\section*{Header, reserve and endurance of a NOR log from its erase counts}

\subsection*{Problem}

An embedded file system keeps a circular log on a model NOR flash with $M=128$ erase blocks of $B=65536$ bytes each, so that the physical capacity is $C=MB=8.39 \times 10^{6}$ bytes. The host maintains $L$ records, each with a payload of $p=100$ bytes. The model consists of four premises.

\begin{enumerate}
\item A host write replaces one record. The new version is appended at the head of the log with a header of unknown length $h$ and occupies $s=p+h$ bytes. The old version becomes invalid. The log is a continuous stream of bytes, without padding or further metadata.
\item Space is reclaimed at the tail. The valid bytes of the oldest block, the victim, are copied to the head, and the block is erased. All $M$ blocks are used in cyclic order. An unknown reserve of $r$ blocks lies outside the log, and every record is reclaimed after the head has advanced by the same distance $K=(M-r)B$. The reserve is an average and need not be an integer.
\item Each host write selects one of the $L$ records with equal probability, independently of earlier writes. The number $m$ of host writes during the passage of a record from head to tail is replaced by its mean, and the limit of large $L$ at fixed $m/L$ is taken.
\item Every block tolerates the same unknown number $N$ of erasures. The device is worn out when a block would need one more. The stationary state of the log is used for the whole life.
\end{enumerate}

The following readings were made up for this exercise and rounded as data are. In each of three stationary runs the erasures $E$ were counted during $n=2.0 \times 10^{6}$ host writes, with the same amount of erased space at the start and at the end.

\begin{center}
\begin{tabular}{ccc}
\hline
Run $k$ & Records $L_k$ & Erasures $E_k$ \\
\hline
1 & $24000$ & $4350$ \\
2 & $50000$ & $11200$ \\
3 & $40000$ & $6480$ \\
\hline
\end{tabular}
\end{center}

Each count has a relative standard error $\varepsilon=0.5\,\%$. In a fourth run a fresh device, under the load of run 2, accepted $n_w=2.28 \times 10^{9}$ host writes before wear-out, with a relative standard error $\varepsilon_w=1.0\,\%$. The four errors are independent and have zero mean. The quantities $M$, $B$, $p$, $n$ and $L_k$ carry no error. Errors are to be propagated to first order.

\begin{enumerate}
\item[(a)] Express the write amplification and the host data accepted before wear-out through the mean valid fraction $u$ of the victims.
\item[(b)] Find $u$ in the stationary state.
\item[(c)] Show that runs 1 and 2 determine $h$ and $r$ uniquely. Find them, and find $N$.
\item[(d)] Derive the standard errors of the inferred quantities.
\item[(e)] Test the model with run 3. Predict the lifetime payload, with its error, for a service load of $L_s=56000$ records.
\item[(f)] Find, with its error, the largest $L$ for which the device accepts a payload of $H_*=3.0 \times 10^{11}$ bytes.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Balance of bytes}

Consider an interval with $E$ erasures. Let $u_i$ be the valid fraction of the $i$th victim, the headers of valid records included, and define $u$ as the arithmetic mean over erasures,
\begin{equation}
u=\frac{1}{E}\sum_{i=1}^{E}u_i .
\end{equation}
Reclamation copies $EBu$ bytes. If the host writes contribute $D$ bytes, headers included, the number of bytes programmed is
\begin{equation}
P=D+EBu .
\end{equation}
The erased space $\Phi$ gains $B$ bytes with each erasure and loses one byte for each byte programmed. Its change is $\Delta\Phi=EB-P$, and therefore
\begin{equation}\label{eq:balance}
D=EB(1-u)-\Delta\Phi .
\end{equation}
We define the write amplification as $A=P/D$. For $\Delta\Phi=0$ we have $P=EB$ and $D=EB(1-u)$, so that
\begin{equation}\label{eq:A}
A=\frac{1}{1-u}.
\end{equation}
The individual $u_i$ enter through their mean, whatever their distribution.

Cyclic use levels the wear perfectly: at wear-out every block has been erased $N$ times, and $E=MN$. A fresh device starts with $\Phi=C$, so over the whole life $-\Delta\Phi$ lies between $0$ and $C$. In Eq.~\eqref{eq:balance} this term is at most the fraction $1/[N(1-u)]$ of the first term. We drop it here and evaluate the bound in part (e). The host data $D_{\mathrm{life}}$ and the payload $H$ contained in them are then
\begin{equation}\label{eq:life}
D_{\mathrm{life}}=NC(1-u),\qquad H=\frac{p}{s}\,NC(1-u).
\end{equation}
The product $NC(1-u)$ counts headers as host data; the factor $p/s$ removes them.

The quantity that a run measures is the flash space consumed per host write. With $D=ns$ and $\Delta\Phi=0$ it is
\begin{equation}\label{eq:y}
y=\frac{EB}{n}=\frac{s}{1-u},
\end{equation}
and in terms of it the lifetime payload is
\begin{equation}\label{eq:Hy}
H=\frac{NCp}{y}.
\end{equation}
One count fixes the ratio $s/(1-u)$ and so cannot separate a long header from a high victim occupancy. To separate them we need the dependence of $u$ on $L$.

\subsubsection*{(b) Occupancy of the victim}

A record is valid when it is placed at the head, whether by the host or by copying. The head advances on average by $y$ bytes per host write, so the record reaches the tail after $m=K/y$ host writes. Each of them spares it with probability $1-1/L$. Since all records have the same length, the valid fraction of the victim equals the probability of survival, $(1-1/L)^m$. In the limit of premise 3 this becomes
\begin{equation}\label{eq:u}
u=e^{-x},\qquad x=\frac{K}{Ly}.
\end{equation}
As a check, a version of a record survives $j$ successive passages with probability $u^j$. The mean number of times that it is programmed is thus $\sum_{j=0}^{\infty}u^j=1/(1-u)$, in agreement with Eq.~\eqref{eq:A}.

Combining Eqs.~\eqref{eq:y} and \eqref{eq:u} gives the relation between the reading $y$ and the unknowns $s$ and $K$:
\begin{equation}\label{eq:model}
s=y\left[1-\exp\left(-\frac{K}{Ly}\right)\right].
\end{equation}
For predictions we introduce the fill of the log, $\rho=Ls/K$. Multiplying Eq.~\eqref{eq:model} by $L/K$ gives
\begin{equation}\label{eq:rho}
\rho=\frac{1-e^{-x}}{x}=\int_0^1 e^{-xt}\,dt .
\end{equation}
The integrand is the valid fraction at the relative distance $t$ behind the head, and the integral is its average over the log. It falls strictly from $1$ to $0$ as $x$ rises from $0$ to infinity. Each fill $0<\rho<1$ therefore has a single solution $x>0$, from which $u=e^{-x}$ and $y=s/(1-u)$ follow. The integrand is smallest at the tail, $t=1$, so $u<\rho$: the victim is emptier than the log as a whole.

\subsubsection*{(c) Inversion}

Equation~\eqref{eq:y} converts the first two counts into $y_1=142.5$ bytes and $y_2=367.0$ bytes. Both runs must give the same $s$ in Eq.~\eqref{eq:model}. With $Q_k=L_ky_k$, the length $K$ is thus a zero of
\begin{equation}\label{eq:f}
f(K)=y_1\left(1-e^{-K/Q_1}\right)-y_2\left(1-e^{-K/Q_2}\right).
\end{equation}
The zero at $K=0$ would give $s=0$ and is rejected. The derivative is
\begin{equation}
f'(K)=\frac{e^{-K/Q_1}}{L_1}-\frac{e^{-K/Q_2}}{L_2}.
\end{equation}
The data have $L_1<L_2$ and $y_1<y_2$, hence $Q_1<Q_2$. The ratio of the first term of $f'$ to the second therefore falls strictly from $L_2/L_1>1$ to zero, and $f'$ changes sign once. So $f$ rises from $f(0)=0$ to a single maximum and then falls towards $y_1-y_2<0$. It has a single positive zero, and Eq.~\eqref{eq:model} assigns one $s$ to that zero. This proves uniqueness.

Solving $f(K)=0$ numerically gives
\begin{equation}
\frac{K}{B}=120.5,\qquad s=128.4\ \text{bytes}.
\end{equation}
The solution is admissible, since $K<C$ and $s>p$. It corresponds to a reserve $r=M-K/B=7.5$ blocks and a header $h=s-p=28.4$ bytes. The states of the log in the two runs follow from Eqs.~\eqref{eq:A}, \eqref{eq:u} and \eqref{eq:rho}.

\begin{center}
\begin{tabular}{ccccc}
\hline
Run & $\rho$ & $x$ & $u$ & $A$ \\
\hline
1 & $0.390$ & $2.309$ & $0.0993$ & $1.11$ \\
2 & $0.813$ & $0.430$ & $0.6502$ & $2.86$ \\
\hline
\end{tabular}
\end{center}

The wear-out run accepted the payload $pn_w$ at $y=y_2$. Equation~\eqref{eq:Hy} then gives
\begin{equation}\label{eq:N}
N=\frac{n_wy_2}{C}=9.98 \times 10^{4}.
\end{equation}
This value uses the balance of part (a) and the count of run 2; it does not depend on the occupancy law of part (b).

\subsubsection*{(d) Propagation of the errors}

Write $\delta z=dz/z$ for the relative change of a quantity $z$, $\varepsilon_z$ for its relative standard error and $\sigma_z$ for its absolute standard error. Let $\delta_k$ be the relative error of $E_k$, which is also that of $y_k$, and let $\delta_w$ be that of $n_w$.

From $s=y(1-e^{-x})$ we obtain $\delta s=\delta y+\theta\,\delta x$, where
\begin{equation}\label{eq:theta}
\theta=\frac{x}{e^x-1}=\frac{u}{\rho}.
\end{equation}
Inserting $\delta x=\delta K-\delta L-\delta y$ gives the linearised model,
\begin{equation}\label{eq:lin}
\delta s=(1-\theta)\,\delta y+\theta\,(\delta K-\delta L).
\end{equation}
The power series of $(e^x-1)/x$ starts with $1$ and has positive coefficients. Hence $0<\theta<1$, and $\theta$ rises as $x$ falls, that is, as the log fills. The two runs have $\theta_1=0.255$ and $\theta_2=0.800$.

With $\delta L=0$, Eq.~\eqref{eq:lin} gives one equation for each run,
\begin{equation}
\delta s-\theta_k\,\delta K=(1-\theta_k)\,\delta_k,\qquad k=1,2 .
\end{equation}
Subtracting the two eliminates $\delta s$; subtracting them after multiplication by $\theta_2$ and $\theta_1$, respectively, eliminates $\delta K$. The result is
\begin{equation}\label{eq:sens}
\delta s=a_1\delta_1+a_2\delta_2,\qquad \delta K=b_1\delta_1+b_2\delta_2,
\end{equation}
with
\begin{align}
a_1&=\frac{\theta_2(1-\theta_1)}{\theta_2-\theta_1}=1.09, &
a_2&=-\frac{\theta_1(1-\theta_2)}{\theta_2-\theta_1}=-0.0933,\\
b_1&=\frac{1-\theta_1}{\theta_2-\theta_1}=1.37, &
b_2&=-\frac{1-\theta_2}{\theta_2-\theta_1}=-0.366.
\end{align}
For the present data the count of run 1 has the larger weight in both parameters.

The errors $\delta_1$ and $\delta_2$ are independent and have the same variance $\varepsilon^2$. Therefore
\begin{equation}
\varepsilon_s=\varepsilon\sqrt{a_1^2+a_2^2}=0.55\,\%,\qquad
\varepsilon_K=\varepsilon\sqrt{b_1^2+b_2^2}=0.71\,\%,
\end{equation}
and the correlation coefficient of $s$ and $K$ is
\begin{equation}
c_{sK}=\frac{\varepsilon^2(a_1b_1+a_2b_2)}{\varepsilon_s\varepsilon_K}=0.984.
\end{equation}
Since $dh=ds$ and $dr=-dK/B$, the absolute errors are $\sigma_h=s\varepsilon_s$ and $\sigma_r=K\varepsilon_K/B$, and the correlation of $h$ with $r$ is $-c_{sK}$. Equation~\eqref{eq:N} gives $\delta N=\delta_w+\delta_2$, so $\varepsilon_N^2=\varepsilon_w^2+\varepsilon^2$. The parameters of the model device are
\begin{align}
h&=(28.4\pm 0.7)\ \text{bytes},\\
r&=(7.5\pm 0.9)\ \text{blocks},\\
N&=9.98 \times 10^{4},\qquad \varepsilon_N=1.1\,\% .
\end{align}
Both $h$ and $r$ are differences of larger numbers. Their relative errors, $2.5\,\%$ and $11\,\%$, accordingly exceed those of $s$ and $K$.

For the occupancies, Eq.~\eqref{eq:u} gives $du_k=-u_kx_k(\delta K-\delta_k)$. The coefficients obey $a_1+a_2=b_1+b_2=1$, and so
\begin{equation}
du_1=-u_1x_1b_2\,(\delta_2-\delta_1),\qquad
du_2=-u_2x_2b_1\,(\delta_1-\delta_2).
\end{equation}
The difference $\delta_2-\delta_1$ has the standard error $\sqrt2\,\varepsilon$, which yields $\sigma_{u_1}=0.0006$ and $\sigma_{u_2}=0.0027$. An error common to both counts, $\delta_1=\delta_2$, would change $s$ and $K$ by that same relative amount and leave the occupancies unchanged.

\subsubsection*{(e) Test and prediction}

At any other load $L$, with its own value of $\theta$, Eq.~\eqref{eq:lin} gives the error of the predicted $y$ as $\delta y=(\delta s-\theta\,\delta K)/(1-\theta)$. Inserting Eq.~\eqref{eq:sens} turns this into
\begin{equation}\label{eq:pred}
\delta y=w_1\delta_1+w_2\delta_2,
\end{equation}
where
\begin{equation}\label{eq:w}
w_1=\frac{(1-\theta_1)(\theta_2-\theta)}{(1-\theta)(\theta_2-\theta_1)},\qquad
w_2=\frac{(1-\theta_2)(\theta-\theta_1)}{(1-\theta)(\theta_2-\theta_1)}.
\end{equation}
The two numerators add up to the common denominator, so $w_1+w_2=1$. Between the two calibration loads both weights lie between $0$ and $1$. Above $L_2$ the weight $w_1$ is negative, and its magnitude grows without bound as $\rho$ and $\theta$ approach $1$.

\paragraph{Run 3.} The inferred parameters give $\rho=0.650$, and Eq.~\eqref{eq:rho} gives $u=0.393$. The predicted count is
\begin{equation}
E_3^{\mathrm{pred}}=\frac{ns}{B(1-u)}=6457,
\end{equation}
with the weights $w_1=0.675$ and $w_2=0.325$. The reading of run 3 was not used in the inversion, so its error is independent of that of the prediction. The residual $\ln(E_3/E_3^{\mathrm{pred}})$ has the first-order error $\delta_3-w_1\delta_1-w_2\delta_2$, whose standard deviation is
\begin{equation}
\varepsilon\sqrt{1+w_1^2+w_2^2}=0.62\,\% .
\end{equation}
The residual itself is $0.36\,\%$, less than one standard error. Run 3 is consistent with the model.

\paragraph{Service load.} For $L_s=56000$ the fill is $\rho=0.910$. Equation~\eqref{eq:rho} gives $x=0.191$, so that $u=0.826$ and $A=5.74$. By Eq.~\eqref{eq:life},
\begin{equation}
D_{\mathrm{life}}=1.46 \times 10^{11}\ \text{bytes},\qquad H=1.14 \times 10^{11}\ \text{bytes}.
\end{equation}
The payload is $13.6\,\%$ of the total erase budget $NC$; the rest goes into copies and headers.

From Eq.~\eqref{eq:Hy}, $\delta H=\delta N-\delta y$. The count of run 2 enters both terms. With $\delta N=\delta_w+\delta_2$, Eq.~\eqref{eq:pred} and $1-w_2=w_1$ we find
\begin{equation}\label{eq:dH}
\delta H=\delta_w+w_1(\delta_2-\delta_1),\qquad
\varepsilon_H=\sqrt{\varepsilon_w^2+2w_1^2\varepsilon^2}.
\end{equation}
An error common to both counts drops out of $H$. At $L=L_2$ the weight $w_1$ vanishes and $\varepsilon_H=\varepsilon_w$, as it must, because the wear-out run measures $H$ at that load directly. At the service load $\theta=0.907$ and $w_1=-1.58$, which gives
\begin{equation}
\varepsilon_H=1.5\,\% .
\end{equation}

Treating $N$, $s$ and $K$ as independent would instead give
\begin{equation}
\left[\varepsilon_N^2+\frac{\varepsilon_s^2+\theta^2\varepsilon_K^2}{(1-\theta)^2}\right]^{1/2}=9.2\,\% ,
\end{equation}
which is more than five times too large. The errors of $s$ and $K$ are positively correlated and enter $\delta y$ with opposite signs, so they partly cancel. Equation~\eqref{eq:dH} retains this cancellation because it is written in the independent errors of the readings.

At the service load, the term $\Delta\Phi$ dropped in part (a) changes $D_{\mathrm{life}}$ and $H$ by at most the fraction $1/[N(1-u)]=5.8 \times 10^{-5}$, which is less than one hundredth of $\varepsilon_H$.

\subsubsection*{(f) Largest admissible load}

At fixed $s$ and $K$, Eq.~\eqref{eq:lin} gives $\delta y=\theta\,\delta L/(1-\theta)$. Thus $y$ rises and $H$ falls with increasing $L$, and the largest admissible load is the one at which $H=H_*$. Equations~\eqref{eq:Hy}, \eqref{eq:y} and \eqref{eq:u}, used in this order, give it in closed form:
\begin{equation}
y_*=\frac{NCp}{H_*},\qquad u_*=1-\frac{s}{y_*},\qquad L_*=-\frac{K}{y_*\ln u_*}.
\end{equation}
A solution requires $y_*>s$, that is, $H_*<NCp/s$, which the inferred parameters satisfy. The values are $y_*=279$ bytes, $u_*=0.540$ and $L_*=4.592 \times 10^{4}$ records.

To find the error, solve Eq.~\eqref{eq:lin} for $\delta L$:
\begin{equation}
\theta\,\delta L_*=(1-\theta)\,\delta y_*-(\delta s-\theta\,\delta K).
\end{equation}
The requirement $H_*$ carries no error, so $\delta y_*=\delta N=\delta_w+\delta_2$. The last bracket equals $(1-\theta)(w_1\delta_1+w_2\delta_2)$, with the weights of Eq.~\eqref{eq:w} evaluated at $L_*$. Hence
\begin{equation}
\delta L_*=\frac{1-\theta}{\theta}\left[\delta_w+w_1(\delta_2-\delta_1)\right],\qquad
\varepsilon_{L_*}=\frac{1-\theta}{\theta}\sqrt{\varepsilon_w^2+2w_1^2\varepsilon^2}.
\end{equation}
Here $\theta=0.723$ and $w_1=0.380$. Because $\theta>1/2$, the prefactor is less than one, and the admissible load has a smaller relative error than the lifetime payload at that load. The model device meets the requirement up to $L_*=4.592 \times 10^{4}$ records, with a relative standard error of $0.40\,\%$.

How much lifetime payload does a larger load cost? The figure shows $H$ against $L$ at the inferred $s$, $K$ and $N$, together with the three erase counts converted by Eq.~\eqref{eq:Hy}: the payload falls ever more steeply, crosses $H_*$ at $L_*$ and tends to zero as the log fills at $L=K/s=6.15 \times 10^{4}$ records. Because $u<\rho$, the curve lies above the straight line that would hold if the victim were as full as the log as a whole.

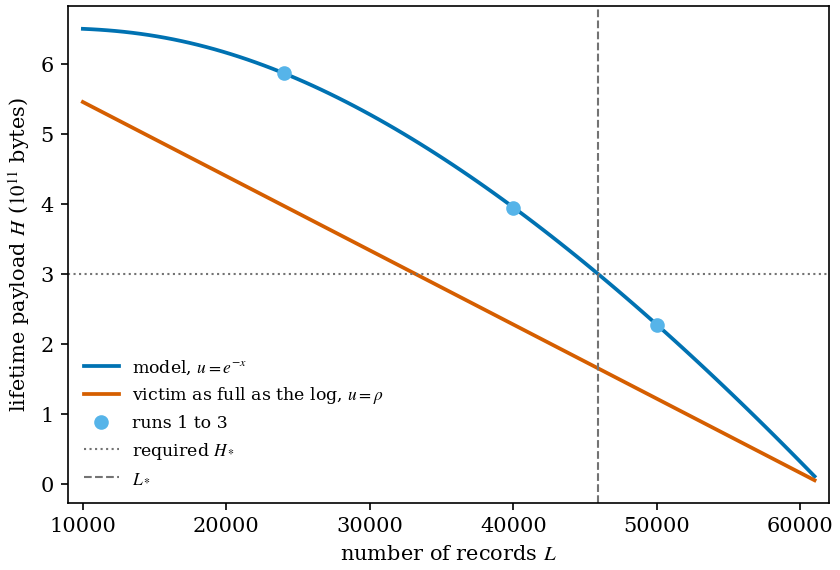

